# Anomalous commutators and the wavefunctions of a symmetric top

**Lecturer:** Take a rigid, nonlinear molecule in field-free space, with no electronic or vibrational angular momentum. We treat its rotational wavefunction, a single-valued function of orientation, and leave out nuclear spins and the exchange symmetry of identical nuclei. The laboratory axes $X,Y,Z$ and the principal axes $x,y,z$ through the centre of mass are both right-handed. The orientation is

$$R=R_Z(\phi)\,R_Y(\theta)\,R_Z(\chi),$$

where each factor is an active, counterclockwise rotation. The columns of $R$ are the molecular unit vectors $\mathbf e_x,\mathbf e_y,\mathbf e_z$ in laboratory components. Thus $\theta$ and $\phi$ are the polar angles of $\mathbf e_z$, and $\chi$ turns the molecule about it. The volume element is $\sin\theta\,d\phi\,d\theta\,d\chi$, with $0\le\theta\le\pi$ and $0\le\phi,\chi<2\pi$, and its integral is $8\pi^2$.

Angular momenta are in units of $\hbar$. The component of $\mathbf J$ along an axis is $-i\,d/d\delta$, taken at $\delta=0$, where $\delta$ is the angle through which the molecule is turned about that axis. Rotations preserve the volume element, so these components are Hermitian.

## Problem 1. The sign of the commutator

**Lecturer:** Let Greek indices run over $X,Y,Z$, with repeated indices summed. Start from the standard relations for $\mathbf J$ and for a vector $\mathbf p$ that turns with the molecule:

$$[J_\alpha,J_\beta]=i\epsilon_{\alpha\beta\gamma}J_\gamma,\qquad [J_\alpha,p_\beta]=i\epsilon_{\alpha\beta\gamma}p_\gamma .$$

Define $J_x=\mathbf e_x\cdot\mathbf J$, and likewise $J_y$ and $J_z$. Find their commutators with each other and with the laboratory components.

### Solution

**Student:** The axes $x,y,z$ are right-handed, just like $X,Y,Z$. Why shouldn't $[J_x,J_y]$ be $iJ_z$?

**Lecturer:** Because the molecular unit vectors depend on the Euler angles, and $\mathbf J$ acts on them. Let $\mathbf p$ and $\mathbf q$ be two of them. Their components are functions of the angles and commute with each other, so the product rule gives three terms:

$$[p_\alpha J_\alpha,\,q_\beta J_\beta]=p_\alpha q_\beta[J_\alpha,J_\beta]+p_\alpha[J_\alpha,q_\beta]J_\beta-q_\beta[J_\beta,p_\alpha]J_\alpha .$$

The first is $i(\mathbf p\times\mathbf q)\cdot\mathbf J$, the term you expected. The second is $i\epsilon_{\alpha\beta\gamma}p_\alpha q_\gamma J_\beta=-i(\mathbf p\times\mathbf q)\cdot\mathbf J$. The third is $-i\epsilon_{\beta\alpha\gamma}q_\beta p_\gamma J_\alpha$, which again equals $-i(\mathbf p\times\mathbf q)\cdot\mathbf J$. Their sum gives the anomalous relations

$$[J_x,J_y]=-iJ_z,\qquad [J_y,J_z]=-iJ_x,\qquad [J_z,J_x]=-iJ_y. \tag{1}$$

**Student:** You chose to put $\mathbf p$ to the left of $\mathbf J$. Could the sign come from that ordering?

**Lecturer:** No, since $[J_\alpha,p_\alpha]=i\epsilon_{\alpha\alpha\gamma}p_\gamma=0$ makes the two orderings equal. Writing one factor in each order also gives

$$J_x^2+J_y^2+J_z^2=\sum_{g=x,y,z}J_\alpha(\mathbf e_g)_\alpha(\mathbf e_g)_\beta J_\beta=J_\alpha J_\alpha=\mathbf J^2 .$$

For the mixed commutator,

$$[J_\alpha,\,p_\beta J_\beta]=i\epsilon_{\alpha\beta\gamma}(p_\gamma J_\beta+p_\beta J_\gamma)=0,$$

because the bracket is symmetric in $\beta$ and $\gamma$. Hence $\mathbf J^2$, $J_Z$ and $J_z$ commute and have common eigenfunctions.

## Problem 2. The operators in Euler angles

**Lecturer:** Express $J_x,J_y,J_z$ and $\mathbf J^2$ as differential operators, and check (1) on a function.

### Solution

**Lecturer:** The angular velocity is the sum of $\dot\phi$ about $Z$, $\dot\theta$ about the line of nodes $R_Z(\phi)\mathbf e_Y$, and $\dot\chi$ about $z$. In molecular components the first two axes are $(-\sin\theta\cos\chi,\ \sin\theta\sin\chi,\ \cos\theta)$ and $(\sin\chi,\ \cos\chi,\ 0)$. Solving for the rates gives

$$\dot\phi=\frac{-\omega_x\cos\chi+\omega_y\sin\chi}{\sin\theta},\qquad \dot\theta=\omega_x\sin\chi+\omega_y\cos\chi,\qquad \dot\chi=\omega_z-\dot\phi\cos\theta .$$

Set one component of $\boldsymbol\omega$ to 1 and the others to 0, and apply the chain rule:

$$J_x=-i\left(-\frac{\cos\chi}{\sin\theta}\,\partial_\phi+\sin\chi\,\partial_\theta+\cos\chi\cot\theta\,\partial_\chi\right),$$

$$J_y=-i\left(\frac{\sin\chi}{\sin\theta}\,\partial_\phi+\cos\chi\,\partial_\theta-\sin\chi\cot\theta\,\partial_\chi\right),\qquad J_z=-i\partial_\chi .$$

A turn about $Z$ adds to $\phi$, so $J_Z=-i\partial_\phi$. Squaring and adding the molecular components gives

$$\mathbf J^2=-\frac{1}{\sin\theta}\,\partial_\theta\sin\theta\,\partial_\theta-\frac{\partial_\phi^2+\partial_\chi^2-2\cos\theta\,\partial_\phi\partial_\chi}{\sin^2\theta}. \tag{2}$$

**Student:** Then I can test your sign on $G=\sin\theta\cos\chi$. I find $J_xG=0$ and $J_yG=-i\cos\theta$, so $[J_x,J_y]G=J_x(-i\cos\theta)=\sin\theta\sin\chi$.

**Lecturer:** And $J_zG=i\sin\theta\sin\chi$, so your result is $-iJ_zG$, as (1) requires. The forms of $J_Z$ and $J_z$ also show that a common eigenfunction with eigenvalues $M$ and $K$ is

$$\psi=e^{iM\phi}\,d(\theta)\,e^{iK\chi}.$$

Single-valuedness makes $M$ and $K$ integers.

## Problem 3. The ladder and the energies

**Lecturer:** Find the combination of $J_x$ and $J_y$ that raises $K$, the range of $K$, and the energies of a top with moments of inertia $I_x=I_y=I_\perp$ and $I_z=I_\parallel$.

### Solution

**Lecturer:** Define $N_\pm=J_x\mp iJ_y$. From (1),

$$[J_z,N_\pm]=-iJ_y\pm J_x=\pm N_\pm .$$

So $N_+=J_x-iJ_y$ raises $K$ by one and $N_-=J_x+iJ_y$ lowers it. Both commute with $J_Z$ and $\mathbf J^2$. The differential operators display the change in $K$ through their factors $e^{\pm i\chi}$:

$$N_\pm\psi=e^{iM\phi}e^{i(K\pm1)\chi}\left[\mp\frac{d}{d\theta}+\frac{K\cos\theta-M}{\sin\theta}\right]d(\theta). \tag{3}$$

**Student:** But $-J_x,-J_y,-J_z$ obey the normal commutation relations. Can't I use those and be rid of the anomaly?

**Lecturer:** You can, and their raising operator is $-(J_x+iJ_y)$. It raises the eigenvalue of $-J_z$, which is $-K$, so it lowers $K$, in agreement with what we found.

For the range of $K$, use (1) to obtain $N_\mp N_\pm=\mathbf J^2-J_z^2\mp J_z$. The operators $N_+$ and $N_-$ are adjoints, so if $\mathbf J^2\psi=\lambda\psi$,

$$\|N_\pm\psi\|^2=[\lambda-K(K\pm1)]\,\|\psi\|^2. \tag{4}$$

A squared norm cannot be negative, so the ladder ends in both directions. Call the top value $J$; then $\lambda=J(J+1)$, and the bottom value is $-J$. The laboratory ladder $J_X\pm iJ_Y$ gives $-J\le M\le J$ in the same way.

Define the rotational constants as frequencies, $B=h/(8\pi^2I_\perp)$ and $C=h/(8\pi^2I_\parallel)$. The kinetic energy is $H=hB(J_x^2+J_y^2)+hCJ_z^2$, with eigenvalues

$$E_{JK}/h=BJ(J+1)+(C-B)K^2. \tag{5}$$

These depend neither on $M$ nor on the sign of $K$.

## Problem 4. Rotation matrices as wavefunctions

**Lecturer:** Let $j_1,j_2,j_3$ be the standard Hermitian matrices of dimension $2J+1$, with $[j_1,j_2]=ij_3$ and $j_3$ diagonal. Choose phases so that $j_\pm=j_1\pm ij_2$ have the real elements $\langle m\pm1|j_\pm|m\rangle=\sqrt{J(J+1)-m(m\pm1)}$. Wigner's rotation matrix is

$$D^J(R)=e^{-i\phi j_3}e^{-i\theta j_2}e^{-i\chi j_3},\qquad D^J_{MK}=e^{-iM\phi}\,d^J_{MK}(\theta)\,e^{-iK\chi}.$$

It is unitary and obeys $D^J(RR')=D^J(R)D^J(R')$. The function $d^J_{MK}$ is real because $-ij_2=-(j_+-j_-)/2$ is real. Build normalised eigenfunctions from this matrix.

### Solution

**Student:** Why not take $D^J_{MK}$ as it stands?

**Lecturer:** Its exponentials give the eigenvalues $-M$ and $-K$, so we need the complex conjugate. A turn about a laboratory axis multiplies $R$ on the left, whereas a turn about a molecular axis multiplies it on the right. Match each set of axes to $1,2,3$. A turn through $\delta$ then changes $D^{J*}$ into $e^{i\delta j_\alpha^*}D^{J*}$ or $D^{J*}e^{i\delta j_g^*}$, where the star conjugates each element without transposing. Applying $-i\,d/d\delta$ and using $(j_\alpha^*)_{MM'}=(j_\alpha)_{M'M}$ gives

$$J_\alpha D^{J*}_{MK}=\sum_{M'}D^{J*}_{M'K}\,(j_\alpha)_{M'M},\qquad J_gD^{J*}_{MK}=\sum_{K'}D^{J*}_{MK'}\,(j_g^*)_{K'K}.$$

The laboratory components act through the standard matrices, and the molecular components through their conjugates. Either set of squares sums to $J(J+1)$, so $D^{J*}_{MK}$ is an eigenfunction of $\mathbf J^2$.

**Student:** Conjugating $[j_1,j_2]=ij_3$ gives $[j_1^*,j_2^*]=-ij_3^*$, which is (1) again. But how do you normalise a function you haven't written out?

**Lecturer:** The matrix of $N_+$ is $j_1^*-ij_2^*=j_+^*=j_+$, and that of $N_-$ is $j_-$, so

$$N_\pm D^{J*}_{MK}=\sqrt{J(J+1)-K(K\pm1)}\;D^{J*}_{M,K\pm1}. \tag{6}$$

Comparison with (4) shows that the $2J+1$ functions in one row have equal norms. Unitarity gives $\sum_K|D^J_{MK}|^2=1$ at each orientation. Integrating this sum assigns each function the squared norm $8\pi^2/(2J+1)$, and therefore

$$\psi_{JKM}=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{MK}=\sqrt{\frac{2J+1}{8\pi^2}}\;e^{iM\phi}\,d^J_{MK}(\theta)\,e^{iK\chi}. \tag{7}$$

Functions with different labels are orthogonal, since they differ in an eigenvalue of a Hermitian operator.

## Problem 5. The dependence on $\theta$

**Lecturer:** Find $d^J_{MK}(\theta)$ in closed form, with its normalisation and sign.

### Solution

**Lecturer:** Put $u=\cos\theta$, $a=|K-M|$ and $b=|K+M|$. Since $M^2+K^2-2MKu=\tfrac12[a^2(1+u)+b^2(1-u)]$, the eigenvalue equation of (2) becomes

$$\left[(1-u^2)\,d'\right]'+\left[\lambda-\frac{a^2}{2(1-u)}-\frac{b^2}{2(1+u)}\right]d=0,$$

with primes denoting derivatives in $u$. The bounded solutions behave as $(1-u)^{a/2}$ near $u=1$ and as $(1+u)^{b/2}$ near $u=-1$. Substitute $d=(1-u)^{a/2}(1+u)^{b/2}f(u)$ and write $L=(a+b)/2=\max(|K|,|M|)$:

$$(1-u^2)f''+[\,b-a-(a+b+2)u\,]f'+[\lambda-L(L+1)]f=0 .$$

This is Jacobi's equation. It has a polynomial solution $P_n^{(a,b)}$ of degree $n$ when $\lambda-L(L+1)=n(n+a+b+1)$, that is, when $\lambda=(n+L)(n+L+1)$. Hence

$$n=J-\max(|K|,|M|).$$

With $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$, we have $1-u=2s^2$ and $1+u=2c^2$, and the polynomial is

$$P_n^{(a,b)}(\cos\theta)=\sum_{k=0}^{n}(-1)^k\binom{n+a}{n-k}\binom{n+b}{k}s^{2k}c^{2(n-k)} .$$

**Student:** You picked out the polynomials. Might there be other states that you have missed?

**Lecturer:** The Jacobi polynomials are complete on $-1\le u\le1$ with the weight $(1-u)^a(1+u)^b$, and the exponentials are complete in $\phi$ and $\chi$. A function orthogonal to all their products therefore vanishes. At fixed $M$ and $K$ each $J$ occurs once, so $d^J_{MK}$ is proportional to the solution just found.

The Jacobi normalisation integral reads

$$\int_0^\pi s^{2a}c^{2b}\left[P_n^{(a,b)}(\cos\theta)\right]^2\sin\theta\,d\theta=\frac{2}{2J+1}\,\frac{(n+a)!\,(n+b)!}{n!\,(n+a+b)!},$$

while (7) requires $\int_0^\pi(d^J_{MK})^2\sin\theta\,d\theta=2/(2J+1)$. Thus

$$d^J_{MK}=\xi\sqrt{\frac{n!\,(n+a+b)!}{(n+a)!\,(n+b)!}}\;\sin^{|K-M|}\frac\theta2\;\cos^{|K+M|}\frac\theta2\;P_n^{(|K-M|,\,|K+M|)}(\cos\theta), \tag{8}$$

with $\xi=\pm1$.

**Student:** An overall sign doesn't change a state. Can I drop $\xi$?

**Lecturer:** Not if you keep (6), which fixes the relative signs along a ladder. Expand $e^{-\theta(j_+-j_-)/2}$ for small $\theta$. For $M>K$ the leading term of the element is $(-\theta/2)^a\langle M|j_+^a|K\rangle/a!$, and for $M\le K$ it is $(\theta/2)^a\langle M|j_-^a|K\rangle/a!$. Both matrix elements are positive, as is $P_n^{(a,b)}(1)=\binom{n+a}{n}$. So $\xi=(-1)^{M-K}$ for $M>K$, and $\xi=1$ otherwise.

## Problem 6. The states with $K=J$

**Lecturer:** For $K=J\ge1$, find the wavefunctions and the distribution of the molecular axis. Then find the transitions driven by light polarised along $Z$, for an electric dipole along $z$.

### Solution

**Lecturer:** Here $n=0$, $a=J-M$, $b=J+M$ and $\xi=1$, so (8) reduces to

$$d^J_{MJ}=\sqrt{\binom{2J}{J+M}}\;s^{J-M}c^{J+M}. \tag{9}$$

Its logarithmic derivative in $\theta$ is $(J\cos\theta-M)/\sin\theta$, so (3) confirms that $N_+\psi_{JJM}=0$.

**Student:** Suppose I had insisted that $J_x+iJ_y$ annihilates the state with $K=J$. Wouldn't I just get another acceptable function?

**Lecturer:** By (3) the logarithmic derivative would change sign, giving $s^{-(J-M)}c^{-(J+M)}$. In the variable $t=c^2=(1+\cos\theta)/2$, its squared norm is proportional to $\int_0^1t^{-(J+M)}(1-t)^{-(J-M)}dt$. The two exponents add to $-2J$, so at least one is $-1$ or lower, and the integral diverges.

For the function (9), integration over $\phi$ and $\chi$ leaves the probability density

$$w(t)=(2J+1)\binom{2J}{J+M}\,t^{J+M}(1-t)^{J-M}.$$

Since $t$ is linear in $\cos\theta$, $w$ is proportional to the probability per unit solid angle of $\mathbf e_z$. It peaks at $t=(J+M)/(2J)$, where $\cos\theta=M/J$. Euler's beta integral gives

$$\langle t\rangle=\frac{J+M+1}{2J+2},\qquad \langle t^2\rangle=\langle t\rangle\,\frac{J+M+2}{2J+3}.$$

The mean and the variance of $\cos\theta=2t-1$ follow:

$$\langle\cos\theta\rangle=\frac{M}{J+1},\qquad \sigma^2=\frac{(J+1)^2-M^2}{(J+1)^2(2J+3)}. \tag{10}$$

**Student:** Those describe a single state. Don't the transitions need new integrals?

**Lecturer:** They follow from (10). The dipole coupling is proportional to $\cos\theta$, which contains neither $\phi$ nor $\chi$ and so conserves $M$ and $K$. It multiplies $P_0^{(a,b)}=1$ by a polynomial of first degree, which is a combination of $P_0^{(a,b)}$ and $P_1^{(a,b)}$. Therefore

$$\cos\theta\;\psi_{JJM}=\langle\cos\theta\rangle\,\psi_{JJM}+\tau\,\psi_{J+1,J,M}.$$

Taking the squared norm of both sides gives $\tau^2=\sigma^2$. There is thus one line out of this level, $J\to J+1$, and (5) places it at $\nu=2B(J+1)$. Define its line strength as $S=3\sum_M\tau^2$. With $\sum_MM^2=J(J+1)(2J+1)/3$, this is

$$S=\frac{2J+1}{J+1}.$$

## Problem 7. A model of CHF₃ with $K=J=10$

**Lecturer:** Model CHF₃ as a rigid frame with assumed tetrahedral angles at the carbon atom and assumed bond lengths $r_{\mathrm H}$ = 1.1 Å for C–H and $r_{\mathrm F}$ = 1.3 Å for C–F. Take the masses of C, H and F as 12, 1 and 19 amu, and assume a dipole along the C–H bond. The resulting constants and frequencies belong to this model. For $K=J$ = 10, find the energy, the wavefunctions, the spread of the axis and the rotational line.

### Solution

**Lecturer:** Put carbon at the origin and hydrogen on the positive $z$ axis. The fluorine atoms lie at height $-r_{\mathrm F}/3$, at distance $\sqrt8\,r_{\mathrm F}/3$ from the axis, and at azimuths $0$, $2\pi/3$ and $4\pi/3$. The squared sines and squared cosines of these azimuths each sum to $3/2$, and the products of inertia vanish, so the model is a symmetric top. With total mass $m$, the centre of mass is at height $(m_{\mathrm H}r_{\mathrm H}-m_{\mathrm F}r_{\mathrm F})/m$. The parallel-axis theorem then gives

$$I_\parallel=\tfrac83m_{\mathrm F}r_{\mathrm F}^2,\qquad I_\perp=\tfrac53m_{\mathrm F}r_{\mathrm F}^2+m_{\mathrm H}r_{\mathrm H}^2-\frac{(m_{\mathrm H}r_{\mathrm H}-m_{\mathrm F}r_{\mathrm F})^2}{m}.$$

The values are $I_\parallel$ = 85.6 amu Å² and $I_\perp$ = 46.8 amu Å², so $B$ = 10.8 GHz and $C$ = 5.90 GHz. At $K=J$, equation (5) becomes $E/h=BJ+CJ^2$, which is 698 GHz.

**Student:** This is the top of the $K$ ladder. Shouldn't it have the highest energy for this $J$?

**Lecturer:** The model has $C<B$, so its energy falls as $|K|$ grows, and $K=\pm10$ are the lowest levels with $J=10$. The $K=0$ level lies at 1190 GHz. The operator $J_x-iJ_y$ annihilates our states, while $J_x+iJ_y$ turns each into $\sqrt{2J}$ times the state with $K=9$, higher by $(2J-1)(B-C)$ = 93.2 GHz.

From (7) and (9), the 21 states with $K=J=10$ are

$$\psi_{10,10,M}=\sqrt{\frac{21}{8\pi^2}\binom{20}{10+M}}\;\sin^{10-M}\frac\theta2\;\cos^{10+M}\frac\theta2\;e^{iM\phi}\,e^{10i\chi}.$$

Problem 6 gives their orientation and their squared transition elements:

| $M$ | $\theta$ at the peak of $w$, in degrees | $\langle\cos\theta\rangle$ | $\sigma^2=\tau^2$ |
|---|---|---|---|
| 10 | 0 | 0.909 | 0.00755 |
| 5 | 60.0 | 0.455 | 0.0345 |
| 0 | 90.0 | 0 | 0.0435 |

Reversing $M$ replaces $\theta$ by $\pi-\theta$ and leaves $\sigma^2$ unchanged.

The most probable direction of the C–H axis swings from $+Z$ through the equator to $-Z$ as $M$ falls from $J$ to $-J$, and even for $|M|=J$ the peak keeps a finite width. The curves show $w$, proportional to the probability per unit solid angle, against $\theta$ for five values of $M$ at $K=J$ = 10. Each peaks where $\cos\theta=M/J$, whereas an isotropic distribution would have $w=1$ at every angle.

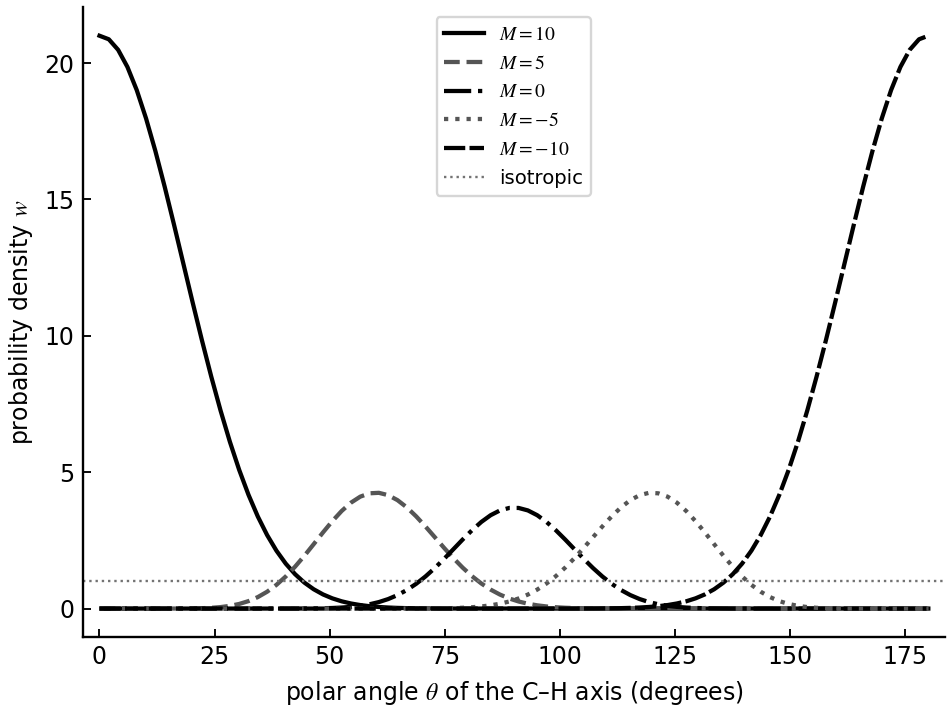

**Student:** For $M=K=J$ both projections are as large as they can be. Why is $\langle\cos\theta\rangle$ still below 1?

**Lecturer:** Each projection is $J$, whereas the length of $\mathbf J$ is $\sqrt{J(J+1)}$. Define an angle $\eta$ by $\cos\eta=J/\sqrt{J(J+1)}$, here 17.5 degrees. Equation (10) then reads $\langle\cos\theta\rangle=\cos^2\eta$, with one factor for each projection. For this state $w=(2J+1)t^{2J}$, so the probability of finding the C–H axis within an angle $\theta_0$ of $Z$ is

$$1-\cos^{4J+2}(\theta_0/2).$$

Half of the probability lies within 20.8 degrees, and nine tenths within 37.6 degrees.

**Student:** Does a collection of molecules in this level then point along $Z$?

**Lecturer:** Not if the 21 values of $M$ are equally populated. By (9) and the binomial theorem, $\sum_M(d^J_{MJ})^2=(s^2+c^2)^{2J}=1$, so the axes are distributed isotropically. The squared transition elements still add to a positive sum: the model absorbs from $J=10$ to $J=11$, with $K=10$ unchanged, at $\nu=22B$ = 238 GHz and with line strength $S$ = 1.91.